# The sign of the coupling constants in open-shell SCF theory

The Hirao–Nakatsuji coupling operator turns the variational conditions of an open-shell energy into a single eigenvalue problem. It contains a constant $\lambda_{ij}$ for each ordered pair of occupied orbitals. **The attempt made below with symmetric constants, $\lambda_{ji}=\lambda_{ij}$, is wrong**: for a model of the 1s-hole state of N$_2$ it ends at orbitals that do not make the energy stationary. The first two sections set up the conditions and the model, which the attempt and its repair share.

## Variational conditions and the operator

The orbitals are real and orthonormal and belong to a finite basis, so that Hermitian means symmetric. Indices $i,j$ label occupied orbitals and $r$ labels unoccupied ones. The energy is

$$E=\sum_i 2f_ih_{ii}+\sum_{i,j}\left(a_{ij}J_{ij}+b_{ij}K_{ij}\right).\tag{1}$$

Here $h$ is the one-electron Hamiltonian, $2f_i$ is the occupation of $\phi_i$, and $J_{ij}=(ii|jj)$ and $K_{ij}=(ij|ij)$ in charge-cloud notation. The double sum is unrestricted, and the coefficients $a_{ij}=a_{ji}$ and $b_{ij}=b_{ji}$ are fixed by the state.

Define Coulomb and exchange operators by $\langle\mu|J_j|\nu\rangle=(\mu\nu|jj)$ and $\langle\mu|K_j|\nu\rangle=(\mu j|\nu j)$. Varying a real orbital gives a factor 2 from bra and ket, and the symmetry of the coefficients gives another in the double sum:

$$\delta E=4\sum_i\langle\delta\phi_i|F_i|\phi_i\rangle,\qquad F_i=f_ih+\sum_j\left(a_{ij}J_j+b_{ij}K_j\right).\tag{2}$$

A variation that preserves orthonormality to first order has the form $\delta\phi_i=\sum_j\phi_j\kappa_{ji}+\sum_r\phi_r\kappa_{ri}$ with $\kappa_{ij}=-\kappa_{ji}$. Collecting the independent parameters gives

$$\delta E=4\sum_{r,i}\kappa_{ri}G_{ri}+4\sum_{i<j}\kappa_{ji}g_{ji},\qquad G_{ri}=\langle r|F_i|i\rangle,\quad g_{ji}=\langle j|F_i-F_j|i\rangle.\tag{3}$$

With the projectors $P_i=|i\rangle\langle i|$, $P=\sum_iP_i$ and $Q=1-P$, the energy is therefore stationary if and only if

$$QF_i\phi_i=0,\qquad \langle j|F_i-F_j|i\rangle=0\qquad\text{for all }i,j.\tag{4}$$

To impose both sets of conditions at once, place their left sides in the off-diagonal blocks of one operator:

$$R=\sum_i\left(QF_iP_i+P_iF_iQ\right)+\sum_{i\ne j}\lambda_{ij}P_j(F_i-F_j)P_i+D.\tag{5}$$

The diagonal part is $D=\sum_id_iP_i+QXQ$, with arbitrary real numbers $d_i$ and an arbitrary symmetric operator $X$. The unoccupied orbitals are chosen to diagonalise $QXQ$, with eigenvalues $d_r$. In the basis of the current orbitals the off-diagonal elements are

$$R_{ri}=R_{ir}=G_{ri},\qquad R_{ji}=\lambda_{ij}g_{ji}.\tag{6}$$

One SCF cycle is defined as follows. Build $R$ from the current orbitals and find its normalised right eigenvectors. Assign each to the old orbital that it overlaps most, with the sign that makes this overlap positive, and collect them as the columns of a matrix $C$. Take as new orbitals the columns of the symmetrically (Löwdin) orthonormalised matrix $CS^{-1/2}$, where $S=C^{\mathsf T}C$. This last operation leaves an orthonormal set unchanged.

## A model of the core-hole state of N₂

The model has four orthonormal basis functions: the 1s functions $\xi_1$ and $\xi_2$ on atoms A and B, and one valence function on each atom, $\xi_3$ on A and $\xi_4$ on B. The neutral molecule is represented by six electrons and the ion by five. The nonzero one-electron elements are $h_{11}=h_{22}=\epsilon_c$, $h_{33}=h_{44}=\epsilon_v$, $h_{12}=h_{21}=-\tau$ and $h_{34}=h_{43}=-t$.

Zero differential overlap is assumed, so the surviving two-electron integrals are $(\mu\mu|\nu\nu)=\gamma_{\mu\nu}$. Within the core they are $\gamma_{11}=\gamma_{22}=U_c$ and $\gamma_{12}=V_c$, and within the valence pair $\gamma_{33}=\gamma_{44}=U_v$ and $\gamma_{34}=V_v$. Between core and valence they are $\gamma_{13}=\gamma_{24}=W$ and $\gamma_{14}=\gamma_{23}=W'$.

Two angles describe the orbitals:

$$\begin{aligned}\phi_c&=\xi_1\sin\theta+\xi_2\cos\theta,&\phi_o&=\xi_1\cos\theta-\xi_2\sin\theta,\\ \phi_v&=\xi_3\cos\eta+\xi_4\sin\eta,&\phi_r&=-\xi_3\sin\eta+\xi_4\cos\eta.\end{aligned}$$

The orbitals $\phi_c$ and $\phi_v$ are doubly occupied, $\phi_o$ is singly occupied, and $\phi_r$ is empty. The weight of the hole on atom A is $q=\cos^2\theta$, and the polarisation of the valence pair towards A is $p=\cos2\eta$.

For this doublet $f_c=f_v=1$ and $f_o=1/2$. The coefficients $(a_{ij},b_{ij})$ are $(2,-1)$ when both orbitals are closed, $(1,-1/2)$ when one is closed and one open, and $(0,0)$ for $i=j=o$. Hence

$$F_c=F_v=h+\sum_{j=c,v}(2J_j-K_j)+J_o-\tfrac12K_o,\qquad F_o=\tfrac12h+\sum_{j=c,v}\left(J_j-\tfrac12K_j\right).$$

The energy (1) has three parts.

- **Core.** The one-electron energy is $3\epsilon_c-\tau\sin2\theta$. With $k=\tfrac12(U_c-V_c)\sin^22\theta$ the integrals are $J_{cc}=U_c-k$, $J_{co}=V_c+k$ and $K_{co}=k$, so the repulsion $J_{cc}+2J_{co}-K_{co}=U_c+2V_c$ does not depend on $\theta$.
- **Valence.** With $u=U_v-V_v$, the pair has the energy $2\epsilon_v-2t\sin2\eta+\tfrac12(U_v+V_v)+\tfrac12up^2$.
- **Core with valence.** The exchange integrals vanish. The core populations on A and B are $(3\mp\cos2\theta)/2$ and the valence populations are $1\pm p$. With $w=W-W'$ their repulsion is $3(W+W')-wp\cos2\theta$.

Gathering the constants in $E_0$ gives

$$E-E_0=-\tau\sin2\theta-2t\sin2\eta+\tfrac12u\cos^22\eta-w\cos2\theta\cos2\eta.\tag{7}$$

None of $h$, $J_j$ and $K_j$ connects a core function with a valence function, so all core–valence elements in (3) vanish. Two elements remain, $g\equiv g_{oc}$ and $G\equiv G_{rv}$. Since $\partial_\theta\phi_c=\phi_o$, $\partial_\theta\phi_o=-\phi_c$ and $\partial_\eta\phi_v=\phi_r$, they are

$$\begin{aligned}g&=\tfrac14\,\partial_\theta E=\tfrac12\left(w\sin2\theta\cos2\eta-\tau\cos2\theta\right),\\ G&=\tfrac14\,\partial_\eta E=-t\cos2\eta+\tfrac12\left(w\cos2\theta-u\cos2\eta\right)\sin2\eta.\end{aligned}\tag{8}$$

Thus $R$ splits into a core block and a valence block, which are diagonalised separately. Choose $d_o-d_c=d_r-d_v=\Delta>0$. Apart from multiples of the unit matrix, the blocks in the bases $(\phi_c,\phi_o)$ and $(\phi_v,\phi_r)$ are

$$R_{\rm core}=\begin{pmatrix}0&\lambda_{oc}g_{co}\\ \lambda_{co}g_{oc}&\Delta\end{pmatrix},\qquad R_{\rm val}=\begin{pmatrix}0&G\\ G&\Delta\end{pmatrix}.\tag{9}$$

The lower eigenvector of $R_{\rm val}$ is $(\cos\delta,-\sin\delta)$ with $\tan2\delta=2G/\Delta$. Whatever the constants $\lambda_{ij}$, a cycle therefore changes the valence angle to

$$\eta'=\eta-\tfrac12\arctan(2G/\Delta).\tag{10}$$

The assumed model parameters are $\tau$ = 0.05 eV, $t$ = 5 eV, $u$ = 6 eV and $w$ = 10 eV. The iteration uses the assumed values $\Delta$ = 16 eV and $\lambda_{co}=\lambda$ = 3. All numerical results below are those of this model.

In the neutral molecule both core functions are full, the term in $w$ is absent, and the valence energy is lowest at $\eta=\pi/4$. Removing an electron from the ungerade core orbital without relaxation gives $\theta=\eta=\pi/4$ and the frozen-orbital energy $E_{\rm fr}=E_0-\tau-2t$. The relaxation energy is defined as $E_{\rm fr}-E$. At this symmetric point $g=G=0$, so a cycle does not leave it. The iteration is started instead from $\eta_0=\pi/4$ and a partly localised hole, $q_0=\cos^2\theta_0$ = 0.75, with $0<\theta_0<\pi/4$.

## The wrong attempt

The condition $\langle j|F_i-F_j|i\rangle=0$ is the same equation for the pair $(i,j)$ as for the pair $(j,i)$. The attempt therefore gives the two terms the same weight:

$$\lambda_{ji}=\lambda_{ij}=\lambda\qquad\textbf{(wrong)}.\tag{11}$$

It argues that $R$, being built from Hermitian operators with symmetric coefficients, is Hermitian, and that orbitals reproduced by a cycle are then eigenvectors of $R$ and satisfy (4).

Put $x=\lambda g$. Since $g_{co}=-g$, the core block and its eigenvalues are

$$R_{\rm core}=\begin{pmatrix}0&-x\\ x&\Delta\end{pmatrix},\qquad \rho_\pm=\tfrac12\left(\Delta\pm\sqrt{\Delta^2-4x^2}\right).\tag{12}$$

For $2|x|<\Delta$ the normalised eigenvectors belonging to $\rho_-$ and $\rho_+$ are the columns of

$$C=\frac{1}{\sqrt{1+y^2}}\begin{pmatrix}1&-y\\ -y&1\end{pmatrix},\qquad y=\frac{2x}{\Delta+\sqrt{\Delta^2-4x^2}}.\tag{13}$$

Because $|y|<1$, this matrix is symmetric and positive definite. Then $S=C^2$ has the positive square root $S^{1/2}=C$, and $CS^{-1/2}=1$. The cycle returns the core orbitals unchanged, $\theta'=\theta$, and the attempt takes this for self-consistency.

The valence angle follows (10) until $G=0$. For $0<\eta<\pi/2$ this condition reads

$$\frac{2tp}{\sqrt{1-p^2}}+up=w\cos2\theta_0.\tag{14}$$

The left side increases with $p$ from $-\infty$ to $+\infty$, so there is one root. Eight cycles, all with $2|x|<\Delta$, reach this root, $p$ = 0.303. The orbitals and the energy have stopped changing, and the attempt reports:

> **Wrong result.** The self-consistent hole has the weight 0.75 on atom A. The energy is $E-E_0$ = -10.813 eV, and the relaxation energy is 0.763 eV.

## The symptom

**The gradient does not vanish.** Inserting the final orbitals in (8) gives $g$ = 1.30 eV, or a slope $\partial_\theta E$ = 5.20 eV per radian. The second condition in (4) is violated, and moving more of the hole onto atom A lowers the energy. A convergence test on the change of energy or orbitals between cycles is passed, whereas a test on $g$ is failed.

**The answer repeats the guess.** The reported weight of the hole is the starting weight. Any $\theta_0$, together with the root of (14), is a fixed point of the cycle as long as $2|\lambda g|<\Delta$. The cycle thus has a continuum of fixed points with different energies.

**The eigenvectors are not orthogonal.** The quantity $y$ obeys $xy^2-\Delta y+x=0$, so the two columns of (13) have the overlap

$$S_{co}=-\frac{2y}{1+y^2}=-\frac{2\lambda g}{\Delta},\tag{15}$$

which is −0.488 at the final orbitals. Eigenvectors of a Hermitian operator with different eigenvalues are orthogonal, so $R$ is not Hermitian. By (12), its eigenvalues at these same orbitals would be complex for $\lambda>\Delta/(2|g|)$ = 6.15.

## The faulty line

The fault is in (11). The two orders of a pair give the same equation, but their left sides have opposite signs:

$$g_{ij}=\langle i|F_j-F_i|j\rangle=-\langle j|F_i-F_j|i\rangle=-g_{ji}.$$

Symmetric weights on antisymmetric quantities give an antisymmetric block. In operator form, the transpose of $P_j(F_i-F_j)P_i$ is $-P_i(F_j-F_i)P_j$. Exchanging the summation indices in the transpose of (5) then gives

$$R-R^{\mathsf T}=\sum_{i\ne j}(\lambda_{ij}+\lambda_{ji})\,P_j(F_i-F_j)P_i.\tag{16}$$

The right side vanishes at a solution of (4) for any constants, so a check of Hermiticity at a true solution does not reveal the slip. Nor is the slip cured by replacing $R$ with $(R+R^{\mathsf T})/2$. With symmetric constants that replacement deletes the off-diagonal elements between occupied orbitals, and the second condition in (4) is lost.

The loss of the step extends beyond the two-dimensional block. Let the diagonal elements of $R$ be distinct and write $C=1+T$. To first order in the off-diagonal elements, perturbation theory gives

$$T_{ji}=\frac{\lambda_{ij}g_{ji}}{d_i-d_j},\qquad T_{ij}=\frac{\lambda_{ji}g_{ji}}{d_i-d_j}.$$

To the same order $S=1+T+T^{\mathsf T}$ and $CS^{-1/2}=1+\tfrac12(T-T^{\mathsf T})$. The rotation that survives orthonormalisation is therefore

$$\kappa_{ji}=-\frac{(\lambda_{ij}-\lambda_{ji})\,g_{ji}}{2(d_j-d_i)}.\tag{17}$$

The antisymmetric part of $\lambda_{ij}$ rotates the orbitals. The symmetric part changes their overlap, and the orthonormalisation undoes that change.

## The mended derivation

By (16), $R$ is Hermitian for arbitrary values of the $g_{ji}$ if and only if $\lambda_{ij}+\lambda_{ji}=0$. Each constant must also be nonzero, or the condition for its pair drops out of $R$. The correct replacement for (11) is

$$\boxed{\lambda_{ji}=-\lambda_{ij}\ne0.}\tag{18}$$

Equation (5) with these constants is the Hirao–Nakatsuji coupling operator. Acting on an occupied orbital it gives

$$R\phi_i=d_i\phi_i+\sum_{j\ne i}\lambda_{ij}g_{ji}\,\phi_j+QF_i\phi_i.\tag{19}$$

The terms on the right are mutually orthogonal. Hence $R\phi_i=d_i\phi_i$ holds for all $i$ if and only if every $g_{ji}$ and every $QF_i\phi_i$ vanishes, which is (4). Since $R$ is now Hermitian, its eigenvectors can be taken orthonormal, so $S=1$ and the orthonormalisation does nothing. Orbitals reproduced by a cycle are then eigenvectors of $R$, and they make the energy stationary. This is the inference that failed in the attempt.

The solutions of (4) do not depend on $D$ or on the magnitudes of the $\lambda_{ij}$. Within a shell whose orbitals share one operator $F_i$, such as the closed shell, $g_{ji}$ vanishes identically. An arbitrary symmetric block may be added there, since it merely selects orbitals within that shell.

The free constants do control the step. Inserting (17) and $\kappa_{ri}=-G_{ri}/(d_r-d_i)$ in (3) gives the first-order change

$$\delta E=-4\sum_{r,i}\frac{G_{ri}^2}{d_r-d_i}-4\sum_{i<j}\frac{\lambda_{ij}\,g_{ji}^2}{d_j-d_i}.\tag{20}$$

Away from a stationary point this is negative if $d_r>d_i$ and each $\lambda_{ij}$ has the sign of $d_j-d_i$.

In the model, $\lambda_{co}=-\lambda_{oc}=\lambda$ puts $\lambda g$ in both off-diagonal places of $R_{\rm core}$. The block now has the same form as $R_{\rm val}$, and the core angle moves according to

$$\theta'=\theta-\tfrac12\arctan(2\lambda g/\Delta).\tag{21}$$

Thus $\theta'=\theta$ requires $g=0$. From the same start, with (10) for the valence angle, the two iterations run as follows.

| Cycle | Wrong: $q$ | Wrong: $E-E_0$ (eV) | Mended: $q$ | Mended: $E-E_0$ (eV) |
|---|---|---|---|---|
| 0 | 0.75 | -10.0433 | 0.75 | -10.0433 |
| 1 | 0.75 | -10.8126 | 0.74797 | -10.8006 |
| 2 | 0.75 | -10.8128 | 0.91166 | -11.7704 |
| 3 | 0.75 | -10.8128 | 0.97756 | -12.6783 |
| 4 | 0.75 | -10.8128 | 0.99938 | -12.9364 |
| 8 | 0.75 | -10.8128 | 0.99998 | -12.9447 |

## The size of the error

The minimum of (7) over the two angles can be found without $R$. At fixed $p>0$, the terms $-\tau\sin2\theta-wp\cos2\theta$ are lowest at $\tan2\theta=\tau/(wp)$ with $0<\theta<\pi/4$. Taking $\sin2\eta\ge0$, which is the lower choice for $t>0$, leaves

$$E-E_0=-2t\sqrt{1-p^2}+\tfrac12up^2-\sqrt{\tau^2+w^2p^2},$$

with the derivative

$$\frac{dE}{dp}=p\left[\frac{2t}{\sqrt{1-p^2}}+u-\frac{w^2}{\sqrt{\tau^2+w^2p^2}}\right].\tag{22}$$

The bracket increases monotonically on $0\le p<1$ and diverges at the upper end. It starts negative when $w^2>\tau(2t+u)$, as is the case here. Its single zero $p_*$ is therefore the minimum, and $-p_*$ is the mirror image with the hole on atom B.

The root is $p_*$ = 0.555, with the hole weight $q_*$ = 0.99998 and the energy $E_*-E_0$ = -12.9447 eV. The mended iteration reaches this point. The relaxation energy of the model is 2.895 eV, against the 0.763 eV of the attempt. **The wrong energy is too high by 2.13 eV**, which is 74 per cent of the relaxation energy.

In the neutral molecule all occupied orbitals share one operator, so the term in $\lambda_{ij}$ vanishes and the slip has no effect. The whole error of the ion therefore passes into the 1s binding energy, defined as the energy of the ion minus that of the neutral molecule.

Since the wrong cycle keeps $\theta_0$, the error depends on the start. The fixed points given by (14), each of which satisfies $2|\lambda g|<\Delta$, have the following gradients and errors.

| Starting weight $q_0$ | $p$ | $g$ (eV) | $E-E_*$ (eV) |
|---|---|---|---|
| 0.6 | 0.124 | 0.604 | 2.77 |
| 0.75 | 0.303 | 1.30 | 2.13 |
| 0.9 | 0.463 | 1.37 | 0.990 |
| 1 | 0.555 | −0.0250 | 2.25 × 10⁻⁴ |

The fully localised start has the smallest error of the four, although its gradient $g=-\tau/2$ is still not zero. The error vanishes if the guess already has the optimal core angle, because (14) then returns $p_*$. With symmetric constants and symmetric orthonormalisation, the cycle optimises the valence orbital around the hole it is given, while the rotation that determines where the hole sits requires an antisymmetric part in the constants, as in (18).

The starting weight $q_0$ runs from 1/2 to 1 in the figure, which shows the energy (7) at the fixed points (14) of the wrong cycle for $\tau$ = 0.05 eV, $t$ = 5 eV, $u$ = 6 eV and $w$ = 10 eV. Depending on the guess, the attempt reports any energy between the frozen-orbital value at $q_0=1/2$ and the true minimum, which lies 2.895 eV lower and is reached only at $q_0=q_*$, very close to 1. The curve is plainly sloping at the start used above, $q_0$ = 0.75, so the energy is not stationary there.

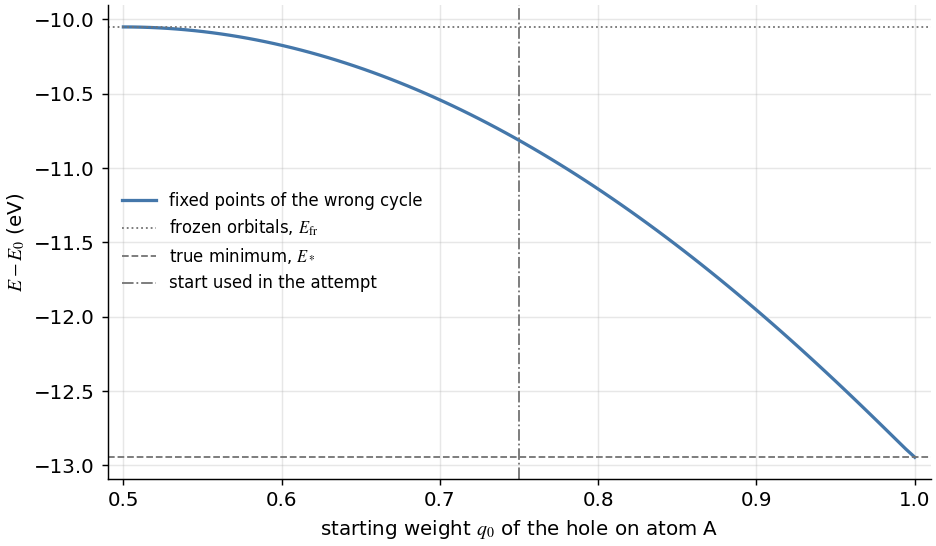

